# Flash point of a non-ideal solvent mixture

**Student:** My edge-bead remover is a mixture of propylene glycol methyl ether and its acetate. Each pure solvent has a flash temperature. I would weight the two by mole fraction and call the result the flash temperature of the mixture.

**Lecturer:** That assumes a flash temperature linear in mole fraction, and you have not derived that. Start with the definition. A liquid stands in a closed space with air, at temperature $T$ and total pressure $P$, and its vapour is saturated. The flash temperature $T_f$ is the lowest $T$ at which this vapour-air mixture can carry a flame. I claim that it satisfies

$$\sum_{i\,\text{flammable}}\frac{x_i\gamma_i(T_f)\,p_i(T_f)}{P\,L_i(T_f)}=1 .$$

Here $x_i$ is the mole fraction of component $i$ in the whole liquid, and $\gamma_i$ is its activity coefficient, with $\gamma_i=1$ for the pure liquid. The vapour pressure of pure $i$ is $p_i$. The lower limit $L_i$ is the mole fraction of vapour $i$ in air at which a flame just becomes possible.

**Student:** Then tell me what you assume, so that I know what to attack.

**Lecturer:** Four premises carry the general result.

1. The gas is ideal, and its total pressure is held at $P$.
2. Air does not dissolve in the liquid, and the chemical potentials in the liquid do not depend on pressure.
3. Combustion is adiabatic, at constant pressure and complete, with oxygen left over. A flame is possible when the burned gas reaches at least a threshold temperature $T^*>T$. This threshold is the same for all the mixtures considered.
4. A nonflammable vapour, if there is one, takes up as much heat per mole between $T$ and $T^*$ as air does.

## From the liquid to the vapour

**Student:** Begin with the numerator. Why is the partial pressure $x_i\gamma_i p_i$?

**Lecturer:** In equilibrium, component $i$ has the same chemical potential in both phases. Let $\pi_i$ be its partial pressure over the mixture, and $p^\circ$ the standard pressure. Then

$$\mu_i^{\text{liq}}(T)+RT\ln(x_i\gamma_i)=\mu_i^{\text{gas}}(T)+RT\ln\frac{\pi_i}{p^\circ}.$$

For the pure liquid $x_i\gamma_i=1$ and the partial pressure is $p_i$, so

$$\mu_i^{\text{liq}}(T)=\mu_i^{\text{gas}}(T)+RT\ln\frac{p_i}{p^\circ}.$$

Subtracting the second equation from the first leaves $RT\ln(x_i\gamma_i)=RT\ln(\pi_i/p_i)$. Hence $\pi_i=x_i\gamma_ip_i$.

**Student:** The pure liquid under its own vapour is at pressure $p_i$, while your mixture is at $P$. You used the same $\mu_i^{\text{liq}}$ for both.

**Lecturer:** Premise 2 permits that, because it makes the liquid's chemical potentials independent of pressure. Premise 1 then turns the partial pressure into a mole fraction in the gas:

$$y_i=\frac{\pi_i}{P}=\frac{x_i\gamma_i p_i(T)}{P}.$$

## From the vapour to the flame

**Student:** Now you will quote Le Chatelier's mixing rule, $\sum y_i/L_i=1$. Why should limits combine through their reciprocals?

**Lecturer:** We can derive the rule from premise 3. Take one mole of unburned gas. It contains $y_i$ moles of each flammable vapour, $y_w$ moles of nonflammable vapour and $y_a=1-y_w-\sum y_i$ moles of air. Enthalpy is a state function, so choose a convenient path: heat the unburned gas from $T$ to $T^*$, then burn it at $T^*$.

Let $h_i$, $h_w$ and $h_a$ be the molar heats needed for the first step. Let $Q_i$ be the heat released per mole of vapour $i$ burned at $T^*$. The surplus heat is

$$E=\sum_i y_iQ_i-\sum_i y_ih_i-y_wh_w-y_ah_a .$$

If $E$ is positive, the adiabatic burned gas ends above $T^*$. If $E$ is negative, it ends below. The limit is $E=0$.

**Student:** In that equation $L_i$ does not appear at all.

**Lecturer:** It enters when the same criterion is applied to one vapour in air. Set $y_i=L_i$, $y_a=1-L_i$ and $E=0$:

$$L_iQ_i-L_ih_i-(1-L_i)h_a=0\quad\Rightarrow\quad Q_i-h_i+h_a=\frac{h_a}{L_i}.$$

Return to the mixture and insert $y_a=1-y_w-\sum y_i$:

$$E=\sum_i y_i(Q_i-h_i+h_a)-h_a-y_w(h_w-h_a).$$

Replace each bracket by $h_a/L_i$:

$$E=h_a\left[\sum_i\frac{y_i}{L_i}-1-y_w\left(\frac{h_w}{h_a}-1\right)\right].$$

The reciprocals arise because $1/L_i$ measures the net heat gained when one mole of vapour $i$ replaces one mole of air, in units of $h_a$. Heats add, so reciprocal limits add.

**Student:** There is still a term with $y_w$. You said the sum runs over the flammable components.

**Lecturer:** Premise 4 sets $h_w=h_a$, and the term vanishes. Without that premise, the right-hand side of the flash condition would be $1+y_w(h_w/h_a-1)$. A nonflammable vapour with $h_w>h_a$ would then raise the amount of fuel required.

**Student:** So under premise 4 a nonflammable component has no effect on the flash temperature?

**Lecturer:** It has no term of its own in the sum, but it still acts through the liquid. It takes part in the normalisation $\sum x_j=1$ over all liquid components, and the activity coefficients depend on the whole composition. If you renormalised the $x_i$ over the flammable components, you would assign them the wrong partial pressures.

With $h_w=h_a$, the limit $E=0$ reads $\sum y_i/L_i=1$. Inserting $y_i=x_i\gamma_ip_i/P$ gives the claimed equation. All limits in it belong to the same initial temperature $T_f$, because every heat in the balance started from that temperature.

**Student:** You have shown that the vapour is at a limit. A flash temperature is the lowest temperature at which a flame is possible.

**Lecturer:** Then we need to know how the sum varies with $T$. That requires a model for $L_i(T)$, $p_i(T)$ and $\gamma_i(T)$.

## The temperature dependence

**Student:** Start with $L_i(T)$. Could I use one tabulated limit at every temperature?

**Lecturer:** The energy balance says that it changes. Add a fifth premise: every unburned gas has the same constant molar heat capacity $C$. Then $h_i=h_a=C(T^*-T)$, and the single-vapour balance becomes

$$L_i(T)=\frac{C\,(T^*-T)}{Q_i}.$$

The heat $Q_i$ belongs to the fixed temperature $T^*$, so it does not vary with $T$. A warmer initial gas needs less fuel. If $T_i$ is the flash temperature of pure $i$ at pressure $P$, division gives

$$\frac{L_i(T_i)}{L_i(T)}=\frac{T^*-T_i}{T^*-T}.$$

**Student:** And the vapour pressures?

**Lecturer:** The sixth premise is a constant enthalpy of vaporisation $H_i>0$, with the liquid's molar volume neglected beside that of the ideal vapour. The Clausius-Clapeyron equation is then $d\ln p_i/dT=H_i/(RT^2)$. Integrating from $T_i$ to $T$ gives

$$p_i(T)=p_i(T_i)\exp\left[\frac{H_i}{R}\left(\frac1{T_i}-\frac1T\right)\right].$$

**Student:** That needs a vapour pressure at $T_i$, which I do not have.

**Lecturer:** You do have it. Apply the flash condition to the pure liquid, where $x_i\gamma_i=1$. It says $p_i(T_i)=P\,L_i(T_i)$. Define the flash ratio of pure $i$ and insert the two results:

$$\phi_i(T)=\frac{p_i(T)}{P\,L_i(T)}=\frac{T^*-T_i}{T^*-T}\exp\left[\frac{H_i}{R}\left(\frac1{T_i}-\frac1T\right)\right].$$

By construction $\phi_i(T_i)=1$.

**Student:** The limits and the pressure have disappeared. That looks suspicious for a flammability calculation.

**Lecturer:** They are contained in $T_i$. The pure flash temperature records where $p_i$ equals $PL_i$, and the mixture needs the change of that ratio away from $T_i$. The pure values must therefore refer to the same $P$ as the mixture. At a lower pressure the original ratio $p_i/(PL_i)$ is larger at each $T$, since this model's $L_i$ does not contain $P$.

## The activity coefficients

**Student:** Now the non-ideality. May I choose $\gamma_1$ and $\gamma_2$ separately?

**Lecturer:** No. Both are derivatives of one excess Gibbs energy. As the seventh premise, take a binary liquid with molar excess Gibbs energy $G^E=w\,x_1x_2$ and constant $w$. For $n_1$ and $n_2$ moles the total excess is $w\,n_1n_2/(n_1+n_2)$, so

$$RT\ln\gamma_1=\frac{\partial}{\partial n_1}\frac{w\,n_1n_2}{n_1+n_2}
=w\,\frac{n_2(n_1+n_2)-n_1n_2}{(n_1+n_2)^2}=w\,x_2^2 .$$

Exchanging the labels gives $RT\ln\gamma_2=w\,x_1^2$.

**Student:** What if a large $w$ splits the liquid into two phases?

**Lecturer:** Then $x_i$ would no longer describe one liquid. The second derivative of the molar Gibbs energy of mixing with respect to $x_1$ is $RT/(x_1x_2)-2w$. Since $x_1x_2\le 1/4$, it is positive at every interior composition when $w<2RT$. We require that.

The flash equation of the binary model is now

$$S(T)=x_1e^{wx_2^2/RT}\phi_1(T)+x_2e^{wx_1^2/RT}\phi_2(T)=1 .$$

## One root, and the effect of non-ideality

**Student:** The activity coefficients fall on heating when $w>0$, while the vapour pressures rise. Could $S$ cross 1 twice?

**Lecturer:** Differentiate the logarithm of one term, writing $x_j$ for the other mole fraction:

$$\frac{d}{dT}\ln(x_i\gamma_i\phi_i)=\frac{H_i-w\,x_j^2}{RT^2}+\frac1{T^*-T}.$$

For $0\le w<H_i$ this is positive for both components at every $T<T^*$. Thus $S$ increases with $T$ and can cross 1 at most once.

A crossing also exists. Label the components so that $T_1<T_2<T^*$. As $T\to0$ in the model formula, both exponentials vanish and $S\to0$. At $T_2$ we have $\phi_2=1$ and $\phi_1>1$, and neither activity coefficient is below 1. Hence $S(T_2)>1$ for a true mixture. There is one root, and it lies below $T_2$. Below it $E<0$, and just above it $E>0$, so it is the flash temperature as defined.

**Student:** Which way does non-ideality push it?

**Lecturer:** Compare with the ideal liquid, $w=0$. For $w>0$ and both components present, each $\gamma_i$ exceeds 1, so $S$ exceeds its ideal value at the same $T$. Since $S$ increases with $T$, it reaches 1 at a lower temperature. Positive $w$ lowers the flash temperature.

**Student:** Surely not below that of the more easily flashing pure component. Adding the less easily flashing one must help.

**Lecturer:** Test that with a trace of component 2 in component 1. Treat $S$ as a function of $x_2$ and $T$, and hold $S=1$:

$$\frac{dT_f}{dx_2}=-\frac{\partial S/\partial x_2}{\partial S/\partial T}.$$

At $x_2=0$ and $T=T_1$, the first term of $S$ contributes $-1$ to the numerator derivative, because $\gamma_1$ varies as the square of $x_2$ in its exponent. The second term contributes $e^{w/RT_1}\phi_2(T_1)$. Therefore

$$\left.\frac{dT_f}{dx_2}\right|_{x_2=0}=\frac{1-e^{w/RT_1}\phi_2(T_1)}{H_1/(RT_1^2)+1/(T^*-T_1)} .$$

The denominator is positive. The first trace lowers the flash temperature below $T_1$ when

$$w>w_c=-RT_1\ln\phi_2(T_1).$$

So your statement needs a condition on $w$. The less easily flashing component can lower the flash temperature if the liquid repels it strongly enough into the vapour.

## Numerical illustration

**Student:** Then put the edge-bead remover into the equation, and let me see whether my average survives.

**Lecturer:** We use a model of that mixture. Component 1 stands for propylene glycol methyl ether and component 2 for its acetate. The composition is given as $x_1=$ 0.7, so $x_2=$ 0.30, at a given pressure of 100 kPa. There is no nonflammable component. The following parameters are assumed, so the results belong to the model and are no safety data for the two solvents.

| Assumed parameter | Component 1 | Component 2 |
|---|---:|---:|
| Pure flash temperature $T_i$ / K | 305 | 318 |
| Enthalpy of vaporisation $H_i$ / (kJ/mol) | 42 | 47 |
| Lower limit $L_i(T_i)$ / % | 1.6 | 1.4 |

The threshold temperature is assumed to be $T^*=$ 1600 K, and the interaction parameter $w=$ 1.2 kJ/mol.

**Student:** You said the lower limits cancel. Why list them?

**Lecturer:** The root does not need them. We need them afterwards to recover the vapour composition.

First take your average. It gives $x_1T_1+x_2T_2=$ 308.9 K. At that temperature the ideal sum is already 1.042, which is above 1. Even the ideal liquid therefore flashes at a lower temperature. Solving $S=1$ with $w=0$ gives 308.2 K.

**Student:** And with the assumed interaction?

**Lecturer:** The root of the full equation is

$T_f=$ 306.8 K.

Non-ideality lowers the model's flash temperature by 1.38 K. Both requirements on $w$ are met: it is smaller than $2RT_f=$ 5.10 kJ/mol and smaller than either $H_i$.

**Student:** The result is still above $T_1$. Is that consistent with your trace criterion?

**Lecturer:** The critical value is $w_c=$ 1.95 kJ/mol, and the assumed $w$ is smaller. The first trace of component 2 therefore raises the flash temperature, with an initial slope of 4.63 K per unit mole fraction.

With the stronger repulsion $w=$ 4 kJ/mol, the flash temperature dips below $T_1$ when a little of component 2 is added to component 1, whereas with $w=$ 1.2 kJ/mol it stays above $T_1$ in every mixture. The curves show the flash temperature against $x_1$ for these two values of $w$ and for the ideal liquid, together with your average. The pressure and the assumed $T_i$, $H_i$ and $T^*$ are held fixed.

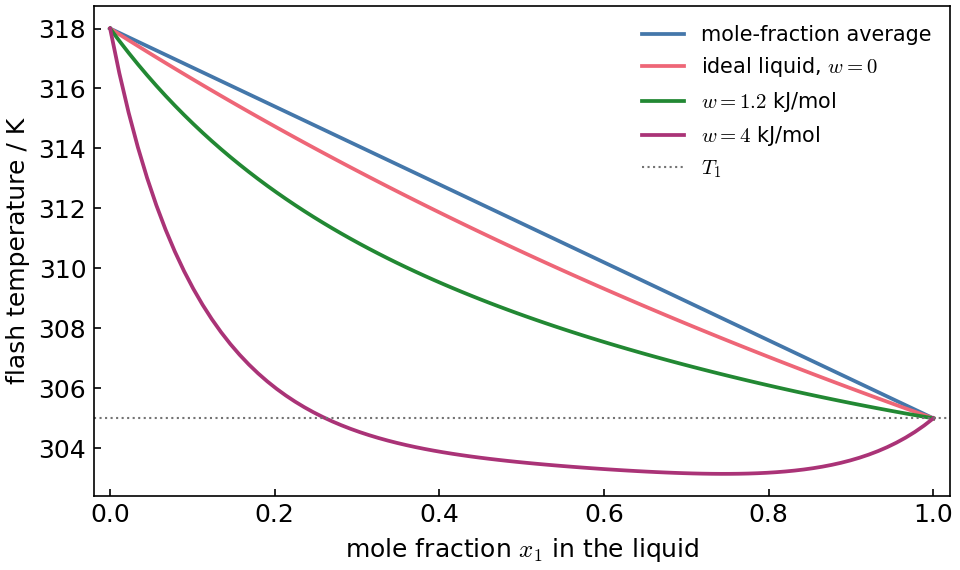

**Student:** Show me that the root satisfies the original equation, with the pressures and limits put back.

**Lecturer:** Calculate $p_i(T_f)$ from $p_i(T_i)=PL_i(T_i)$, then $y_i$ and $L_i(T_f)$:

| At $T_f$ | Component 1 | Component 2 |
|---|---:|---:|
| $\gamma_i$ | 1.043 | 1.259 |
| $p_i$ / kPa | 1.76 | 0.730 |
| $y_i$ / % | 1.29 | 0.276 |
| $L_i$ / % | 1.60 | 1.41 |
| $y_i/L_i$ | 0.805 | 0.195 |

The last row adds to 1. Each vapour alone is below its own limit, and together they reach the mixed limit.

The heat balance gives the second check. From the single-vapour balance, $Q_i/C=(T^*-T_i)/L_i(T_i)$. With equal heat capacities the burned gas reaches

$$T_f+\sum_i y_i\frac{Q_i}{C},$$

which evaluates to 1600.0 K, the assumed threshold. The mixture's flash temperature in this model is therefore 306.8 K, below both your average and the ideal-liquid result.